Size and overlap of a potassium 4s Slater-type orbital

Problem

Model the 4s electron of a free potassium atom (Z = 19, assumed configuration 1s² 2s² 2p⁶ 3s² 3p⁶ 4s¹) by the Slater-type orbital

χ = R(r) Yₗₘ(θ, φ), R(r) = N r^(n−1) exp(−ζr),

with orthonormal spherical harmonics Yₗₘ and positive N, n and ζ. Set ζ = (Z − σ)/(n a₀), with Bohr radius a₀ = 0.05292 nm.

The assumed model parameters follow Slater's rules. The effective quantum number is n = 3.7 for 4s and n′ = 3 for 3s. Each other electron adds to the screening constant σ: 0.35 if in the same shell, 0.85 if one shell inward, 1 if deeper, and nothing if farther out.

Find, within this model:
(a) the normalisation constant;
(b) the mean radius, its spread and ⟨1/r⟩;
(c) the most probable radius;
(d) the overlap with the 3s orbital;
(e) the mean 4s radius of a copper atom (Z = 29), assuming ten additional 3d electrons.

Solution

Eight electrons lie one shell inward of 4s and ten lie deeper, so σ = 16.80 and ζ = 0.5946/a₀ = 11.24 nm⁻¹.

All radial integrals run from 0 to ∞. The gamma function Γ(x) = ∫ t^(x−1) exp(−t) dt, for x > 0, obeys Γ(x+1) = xΓ(x). Substituting t = βr gives

∫ r^p exp(−βr) dr = Γ(p+1)/β^(p+1), for p > −1 and β > 0. (1)

(a) The radial probability density is P = r²R² = N² r^(2n) exp(−2ζr). Requiring ∫ P dr = 1 and using (1) with p = 2n, β = 2ζ gives

N = (2ζ)^(n+1/2)/√Γ(2n+1). (2)

For integer 2n, Γ(2n+1) equals (2n)!. Here we need Γ(8.4) = 11406, which gives N = 0.01939 a₀^(−4.2). R therefore has the unit length^(−3/2).

(b) Equation (1) with p = 2n + k, combined with (2), gives

⟨r^k⟩ = ∫ r^k P dr = Γ(2n+k+1)/[Γ(2n+1) (2ζ)^k], for k > −(2n+1).

The recurrence cancels the gamma functions:

⟨r⟩ = (2n+1)/(2ζ) = 7.06 a₀ = 0.374 nm,
⟨r²⟩ = (2n+1)(2n+2)/(2ζ)² = 0.156 nm²,
⟨1/r⟩ = ζ/n = 3.04 nm⁻¹.

The spread is

Δr = √(⟨r²⟩ − ⟨r⟩²) = √(2n+1)/(2ζ) = 0.129 nm.

(c) The derivative d(ln P)/dr = 2n/r − 2ζ changes from positive to negative at

rₚ = n/ζ = 6.22 a₀ = 0.329 nm.

This maximum lies inside the mean radius by 1/(2ζ) = 0.0445 nm.

(d) Primes denote 3s quantities. A 3s electron has seven companions in its shell, eight one shell inward and two deeper. Hence σ′ = 11.25, ζ′ = 2.583/a₀ and, from (2), N′ = 11.68 a₀^(−3.5).

For orbitals on one centre, the angular integral is 1 when both l and m agree, and 0 otherwise. Both orbitals here have l = m = 0, so (1) gives

S = ∫ R R′ r² dr = N N′ Γ(n+n′+1)/(ζ+ζ′)^(n+n′+1).

By (2), N N′ has the unit length^(−(n+n′+1)), as does the denominator, so S is dimensionless. With Γ(7.7) = 2770,

S = 0.0853.

The two orbitals are thus not orthogonal. The combination (χ − Sχ′)/√(1 − S²) is normalised and orthogonal to χ′.

(e) Copper has eighteen electrons one shell inward of 4s and ten deeper, giving σ = 25.30 and ζ = 1.000/a₀. At fixed n, ⟨r⟩ scales as 1/ζ. The model's copper orbital therefore has 0.595 times the mean radius of the potassium orbital, or 0.222 nm.

The potassium 4s orbital has a broad peak at rₚ and a long outer tail that pulls ⟨r⟩ beyond it, as the plot of P = r²R² against r shows for n = 3.7 and ζ = 0.5946/a₀. The 3s density (n′ = 3, ζ′ = 2.583/a₀) is concentrated much nearer the nucleus, where the 4s density is low, so the overlap S is small. The copper 4s curve (ζ = 1.000/a₀) has the same shape and unit area as the potassium 4s curve, but is compressed in r by the factor 0.595.

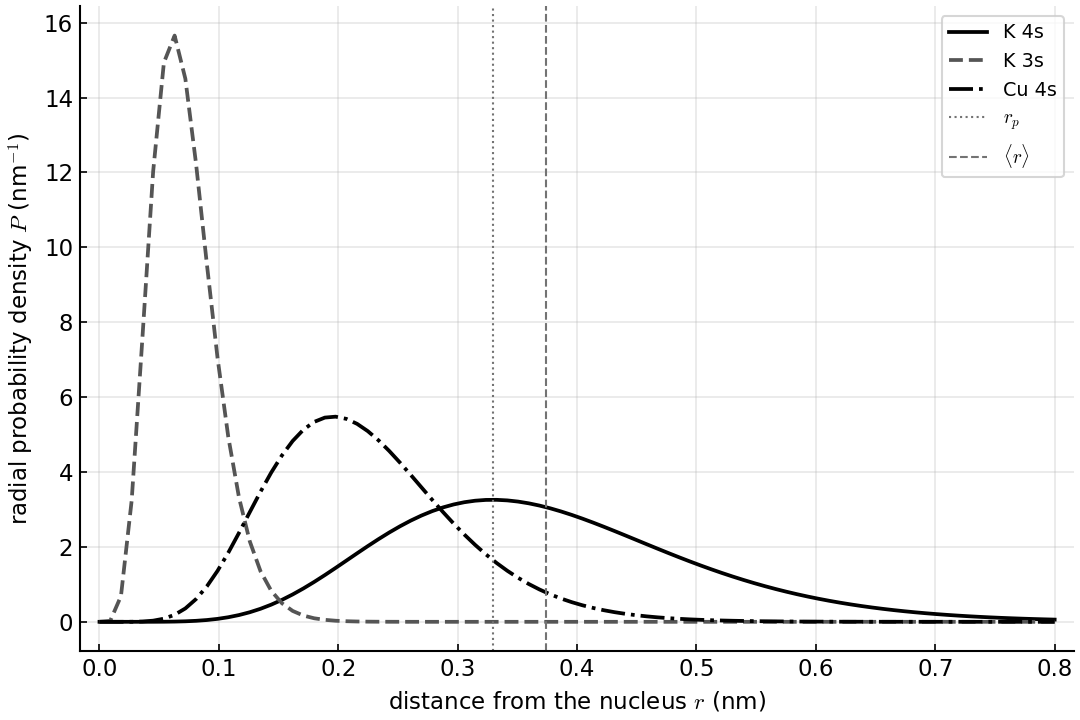

